# Recovering the potential from the density of one electron on a ring

## Problem

An electron of mass $m$ moves on a model ring with an assumed circumference $L$ = 10 nm and no magnetic flux. Its wave function obeys

$$i\hbar\,\partial_t\psi=-\frac{\hbar^2}{2m}\partial_x^2\psi+v(x,t)\,\psi ,$$

where $\psi$ and the real potential energy $v$ are periodic in $x$. Wave functions are taken smooth enough for the derivatives below to exist. Adding a function of time to $v$ changes the phase of $\psi$ and leaves the density unchanged, so we set the spatial mean of $v$ to zero. The initial state is $\psi=\sqrt{n_0}$, with $n_0=1/L$.

The density is to follow the target

$$n(x,t)=n_0\,[1+a(t)\cos kx],\qquad k=\frac{2\pi}{L},$$

$$a(t)=\begin{cases}\varepsilon\left[\dfrac{t}{\tau}-\dfrac{1}{2\pi}\sin\dfrac{2\pi t}{\tau}\right], & 0\le t\le\tau,\\ \varepsilon, & \tau<t\le T,\end{cases}$$

with $\varepsilon$ = 0.05, $\tau$ = 50 fs and $T$ = 100 fs. The functions $a$, $\dot a$ and $\ddot a$ are continuous and vanish at $t=0$. The third derivative jumps from $4\pi^2\varepsilon/\tau^3$ to zero at $t=\tau$, so the target is not analytic in time.

1. Write the search for $v$ as a fixed-point problem, and bound the inverse operator that appears in it.
2. State conditions under which the map is a contraction on $[0,T]$, and prove that it is.
3. To first order in $\varepsilon$, verify these conditions harmonic by harmonic. How many iterations guarantee an error below $\eta$ = 0.001 meV at all times up to $T$?
4. Find the first-order potential and the first iterates. Decide whether one response bound serves all harmonics, and check the potential for $t>\tau$ without expanding in $\varepsilon$.

Use $\hbar$ = 658.2 meV fs and $m$ = 5686 meV fs² nm⁻². Measure the size of a function at one instant by its root mean square,

$$\|f(t)\|=\left[\frac1L\int_0^L f(x,t)^2\,dx\right]^{1/2}.$$

## Solution

### Step 1. An equation that links density and potential

Let $n_v=|\psi|^2$ be the density produced by $v$, and let $j=(\hbar/m)\,\mathrm{Im}(\psi^*\partial_x\psi)$ be the current. They obey the continuity equation $\partial_t n_v=-\partial_x j$.

> **Predict.** How many time derivatives of the density are needed before $v$ appears explicitly?

Two are needed, because $v$ is absent from the continuity equation and enters through $\partial_t j$. Differentiate $j$ and insert the Schrödinger equation:

$$\partial_t j=-\frac{n_v}{m}\partial_x v+\frac{\hbar^2}{2m^2}\mathrm{Re}\left(\psi^*\partial_x^3\psi-\partial_x\psi^*\,\partial_x^2\psi\right).$$

The last term equals $-(\hbar^2/m^2)\,\partial_x\left(|\partial_x\psi|^2-\tfrac14\partial_x^2n_v\right)$. The continuity equation then gives

$$\partial_t^2 n_v=\frac1m\partial_x(n_v\,\partial_x v)+q[v],\qquad q[v]=\frac{\hbar^2}{m^2}\,\partial_x^2\left(|\partial_x\psi|^2-\tfrac14\partial_x^2 n_v\right). \tag{1}$$

The quantity $q[v]$ depends on the earlier values of $v$ through $\psi$. Now put the target $n$ in place of $n_v$ in the first two terms, and define

$$Av=\frac1m\partial_x(n\,\partial_x v),\qquad \mathcal F[v]=A^{-1}\left(\partial_t^2n-q[v]\right). \tag{2}$$

One application of $\mathcal F$ means propagating the initial state with a trial potential, computing $q$, and solving for a new potential. By (1), every potential that produces the target satisfies $v=\mathcal F[v]$.

### Step 2. The inverse operator

> **Predict.** Which property of the target keeps $A^{-1}$ bounded?

It is the lower bound $n\ge n_{\min}=n_0(1-\varepsilon)>0$. To see this, solve $Av=f$ for a function $f$ of zero mean. The function $\partial_t^2n-q$ is of this kind, since the particle number is constant and $q$ is a spatial derivative. One integration gives

$$n\,\partial_xv=m\int_0^x f\,dx'+c .$$

Periodicity of $v$ requires $\int_0^L\partial_xv\,dx=0$. This fixes $c$, because $\int_0^L dx/n$ is finite and positive. The zero mean of $v$ fixes the second integration constant, so the inverse exists.

For its size, use Wirtinger's inequality $\|\partial_xv\|\ge k\|v\|$, valid for periodic functions of zero mean. Integration by parts and the Cauchy–Schwarz inequality give

$$\frac{n_{\min}k^2}{m}\|v\|^2\le\frac{1}{mL}\int_0^L n\,(\partial_xv)^2dx=-\frac1L\int_0^L vf\,dx\le\|v\|\,\|f\| .$$

Therefore

$$\|A^{-1}f\|\le D\,\|f\|,\qquad D=\frac{m}{n_{\min}k^2}. \tag{3}$$

With $n_{\min}$ = 0.0950 nm⁻¹ and $k^2$ = 0.395 nm⁻², we find $D$ = 1.52 × 10⁵ meV nm fs². This unit turns $\partial_t^2n$, measured in nm⁻¹ fs⁻², into an energy in meV.

### Step 3. The contraction

Let $X$ be a linear space of zero-mean potentials that are continuous in time with respect to $\|\cdot\|$, and let it be complete in the norm $\sup_t\|v(t)\|$ on $[0,T]$. Take three premises: $\mathcal F$ maps $X$ into itself, the inverse has norm at most $D$ at each time, and any two potentials in $X$ obey

$$\|\delta q(t)\|\le C\int_0^t\|\delta v(t')\|\,dt' \tag{4}$$

with one constant $C$. Here $\delta v$ is their difference and $\delta q$ is the difference of their $q$. The term $\partial_t^2n$ cancels in the difference $\delta\mathcal F$ of their images, so

$$\|\delta\mathcal F(t)\|\le CD\int_0^t\|\delta v(t')\|\,dt' .$$

In the norm $\sup_t\|v(t)\|$ this bounds the ratio by $CDT$, which proves contraction if $T<1/(CD)$.

> **Predict.** The integral contains earlier times alone. What weight in the norm removes the restriction on $T$?

Give later times less weight. For a rate $\alpha>0$ define

$$\|f\|_\alpha=\sup_{0\le t\le T}e^{-\alpha t}\|f(t)\| .$$

Then $\|\delta v(t')\|\le e^{\alpha t'}\|\delta v\|_\alpha$, and

$$e^{-\alpha t}\|\delta\mathcal F(t)\|\le CD\,\|\delta v\|_\alpha\,e^{-\alpha t}\int_0^te^{\alpha t'}dt'=\frac{CD}{\alpha}\left(1-e^{-\alpha t}\right)\|\delta v\|_\alpha .$$

Taking the supremum gives

$$\boxed{\|\delta\mathcal F\|_\alpha\le\kappa\,\|\delta v\|_\alpha,\qquad \kappa=\frac{CD}{\alpha}} \tag{5}$$

Any $\alpha>CD$ makes $\kappa<1$. The weight lies between $e^{-\alpha T}$ and 1, so $X$ is complete in the new norm too. Banach's fixed-point theorem now gives one fixed point $v_*$ in $X$, and no other. The iterates $v_{p+1}=\mathcal F[v_p]$ converge to it from any start in $X$. Summing the geometric series of successive differences gives

$$\|v_p-v_*\|_\alpha\le\frac{\kappa^p}{1-\kappa}\,\|v_1-v_0\|_\alpha . \tag{6}$$

The proof has used continuity in time and no Taylor series in time. Under the three premises, at most one potential in $X$ produces the target. We still have to verify the premises and, for existence, show that the fixed point reproduces $n$.

### Step 4. The response constant

Work from here to first order in $\varepsilon$, counting $v$ as first order, and write $n_v=n_0+\delta n_v$.

> **Predict.** Which of the two terms in $q$ survives at first order?

The initial state is uniform, so $|\partial_x\psi|^2$ is of second order. This leaves

$$q=-\frac{\hbar^2}{4m^2}\partial_x^4\,\delta n_v,\qquad Av=\frac{n_0}{m}\partial_x^2v .$$

Both have constant coefficients, so the Fourier harmonics decouple. Take $v=V(t)\cos k_lx$ and $\delta n_v=N(t)\cos k_lx$, with $k_l=lk$ and $l=1,2,\dots$; sines behave in the same way. Equation (1) becomes

$$\ddot N+\omega_l^2N=-\frac{n_0k_l^2}{m}V,\qquad \omega_l=\frac{\hbar k_l^2}{2m}.$$

The initial state is uniform and carries no current, so $N(0)=\dot N(0)=0$. Solving this driven oscillator and using $q=-\omega_l^2N\cos k_lx$ gives

$$q=\frac{n_0k_l^2\omega_l}{m}\cos k_lx\int_0^t\sin\omega_l(t-t')\,V(t')\,dt' . \tag{7}$$

The sine is at most 1 in magnitude, and $A$ multiplies this harmonic by $-n_0k_l^2/m$. Within harmonic $l$ the two bounds therefore hold with

$$C_l=\frac{n_0k_l^2\omega_l}{m},\qquad D_l=\frac{m}{n_0k_l^2},\qquad C_lD_l=\omega_l . \tag{8}$$

Since $\ddot a$ is continuous, the map sends continuous amplitudes to continuous amplitudes. Step 3 thus applies to each harmonic with $\alpha>\omega_l$. The target supplies no source to the sines or to the cosines with $l\ge2$, so their unique fixed point is zero.

Does the fixed point produce the target? At first order, both $\partial_t^2n$ and $\partial_t^2n_{v_*}$ equal $(n_0/m)\partial_x^2v_*+q[v_*]$. The difference $n_{v_*}-n$ has zero second time derivative, zero initial value and zero initial slope. It vanishes, which proves existence at this order.

### Step 5. Numbers for the first harmonic

Write $\omega=\omega_1$. The data give $\hbar\omega$ = 15.04 meV and $\omega$ = 0.0229 fs⁻¹. With $n_0$ = 0.100 nm⁻¹, equation (8) gives

$C_1D_1$ = (1.59 × 10⁻⁷ meV⁻¹ nm⁻¹ fs⁻³) × (1.44 × 10⁵ meV nm fs²) = 0.0229 fs⁻¹.

The unweighted bound $C_1D_1T$ = 2.29 exceeds 1 and does not prove contraction. Choose instead $\alpha=2\omega$ = 0.0457 fs⁻¹, so that $\kappa=1/2$.

For $v_p=V_p(t)\cos kx$, equations (2) and (7) read

$$V_{p+1}=-\frac{m}{k^2}\ddot a+\mathcal KV_p,\qquad (\mathcal KV)(t)=\omega\int_0^t\sin\omega(t-t')\,V(t')\,dt' . \tag{9}$$

Start from $V_0=0$. Then $V_1=-m\ddot a/k^2$, whose largest magnitude is $V_{\max}=2\pi m\varepsilon/(k^2\tau^2)$ = 1.81 meV.

> **Predict.** What factor is needed to turn the weighted bound (6) into a bound valid at every time up to $T$?

Undoing the weight costs at most $e^{\alpha T}$ = 96.6. The factor $1/\sqrt2$ from the root mean square of the cosine cancels between the two sides of (6), leaving

$$|V_p(t)-V_*(t)|\le B\,2^{-p},\qquad B=2e^{\alpha T}V_{\max}. \tag{10}$$

Here $B$ = 350 meV. The bound falls below $\eta$ when $p>\log_2(B/\eta)$ = 18.4, so **19 iterations suffice**.

### Step 6. The fixed point and the iterates

Two integrations by parts, with $a(0)=\dot a(0)=0$, give $\mathcal K(\ddot a+\omega^2a)=\omega^2a$. Substitution then shows that (9) has the fixed point

$$\boxed{V_*(t)=-\frac{m}{k^2}\left(\ddot a+\omega^2a\right)} \tag{11}$$

At $t=\tau/4$ its value is −1.84 meV, a well at $x=0$ that draws density in. At $t=3\tau/4$ it is 1.47 meV, a barrier that slows the inflow. Since $m\omega^2/k^2=\hbar\omega/2$, for $t\ge\tau$ it stays at $-\varepsilon\hbar\omega/2$ = −0.376 meV. It is continuous and has a kink at $t=\tau$, where the third derivative of $a$ jumps.

Each iteration applies $\mathcal K$ to the error, and $\mathcal KV_*=-(\hbar\omega/2)\,a$. Hence, for $p\ge1$,

$$V_p=V_*+\frac{\hbar\omega}{2}\,\mathcal K^{p-1}a .$$

With $\theta=\omega(t-t')$, repeated convolution gives the kernels of $\mathcal K^2$ and $\mathcal K^3$ as

$$\frac{\omega}{2}(\sin\theta-\theta\cos\theta),\qquad \frac{\omega}{8}\left[(3-\theta^2)\sin\theta-3\theta\cos\theta\right].$$

> **Predict.** Must the error at $t=T$ shrink in every iteration?

Evaluating the integrals at $t=T$ gives:

| $p$ | $V_p(T)$ in meV | Error magnitude in meV | Bound (10) in meV |
|---|---|---|---|
| 1 | 0 | 0.376 | 175 |
| 2 | 0.0525 | 0.429 | 87.4 |
| 3 | −0.259 | 0.117 | 43.7 |
| 4 | −0.363 | 0.0134 | 21.8 |

The error at $T$ grows from the first iterate to the second, then falls in the next two. This is consistent with (5), which controls the weighted supremum over the whole interval and does not require a decrease at each instant.

Step 6 gives the fixed point $V_*$ and the iterates $V_1$ to $V_4$, plotted here from $t=0$ to $T$ for $\varepsilon$ = 0.05, $\tau$ = 50 fs and $L$ = 10 nm. Each iterate follows $V_*$ to a later time than the one before, and $V_4$ nearly coincides with it through the well, the barrier and the plateau after the kink at $t=\tau$. Only shortly before $T$ does $V_2$ cross $V_1$ and become the worse of the two.

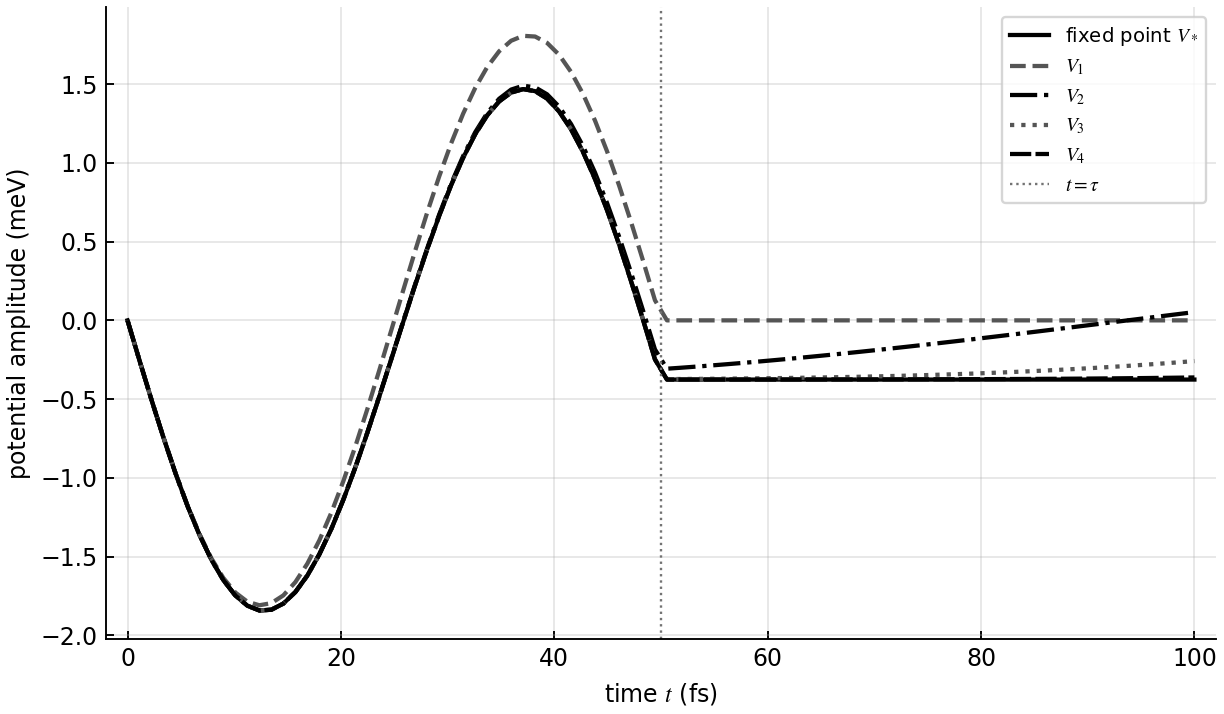

### Step 7. All harmonics together

> **Predict.** Does one finite $C$ satisfy (4) for all wavelengths?

Test it with $\delta v=U\cos k_lx$, where $U$ is constant in time. Equation (7) gives

$$\delta q=\frac{n_0k_l^2}{m}\,U\,(1-\cos\omega_lt)\cos k_lx .$$

For large $l$ the time $t=\pi/\omega_l$ lies inside $[0,T]$. At that time

$$\frac{\|\delta q(t)\|}{\int_0^t\|\delta v\|\,dt'}=\frac{2}{\pi}\,C_l\propto l^4 .$$

The ratio grows without bound, so no finite $C$ serves all harmonics in the root-mean-square norm. Inequality (4) is therefore a condition on the space $X$. Step 4 meets it by treating each decoupled harmonic with its own $C_l$ and its own $\alpha$.

### Step 8. A check without expansion

Suppose that $\psi=\sqrt n\,e^{i\varphi}$ solves the full Schrödinger equation with the target density.

> **Predict.** Can a current circulate once the density has stopped changing?

Because $n>0$, the winding number of the phase is continuous in time and keeps its initial value, zero. For $t>\tau$ the continuity equation makes $j$ independent of $x$. Then

$$0=\int_0^L\partial_x\varphi\,dx=\frac{mj}{\hbar}\int_0^L\frac{dx}{n},$$

so $j=0$ and the phase is uniform. The Schrödinger equation reduces to

$$v=\frac{\hbar^2}{2m}\frac{\partial_x^2\sqrt n}{\sqrt n}-\hbar\dot\varphi .$$

The first term equals $-\varepsilon\hbar\omega/[2(1+\varepsilon)]$ at $x=0$ and $\varepsilon\hbar\omega/[2(1-\varepsilon)]$ at $x=L/2$. Their difference is

$$v(L/2)-v(0)=\frac{\varepsilon\hbar\omega}{1-\varepsilon^2},$$

which is 0.7539 meV for the model ring. The fixed point (11) gives $-2V_*=\varepsilon\hbar\omega$ = 0.7521 meV, the first-order term of the same expression.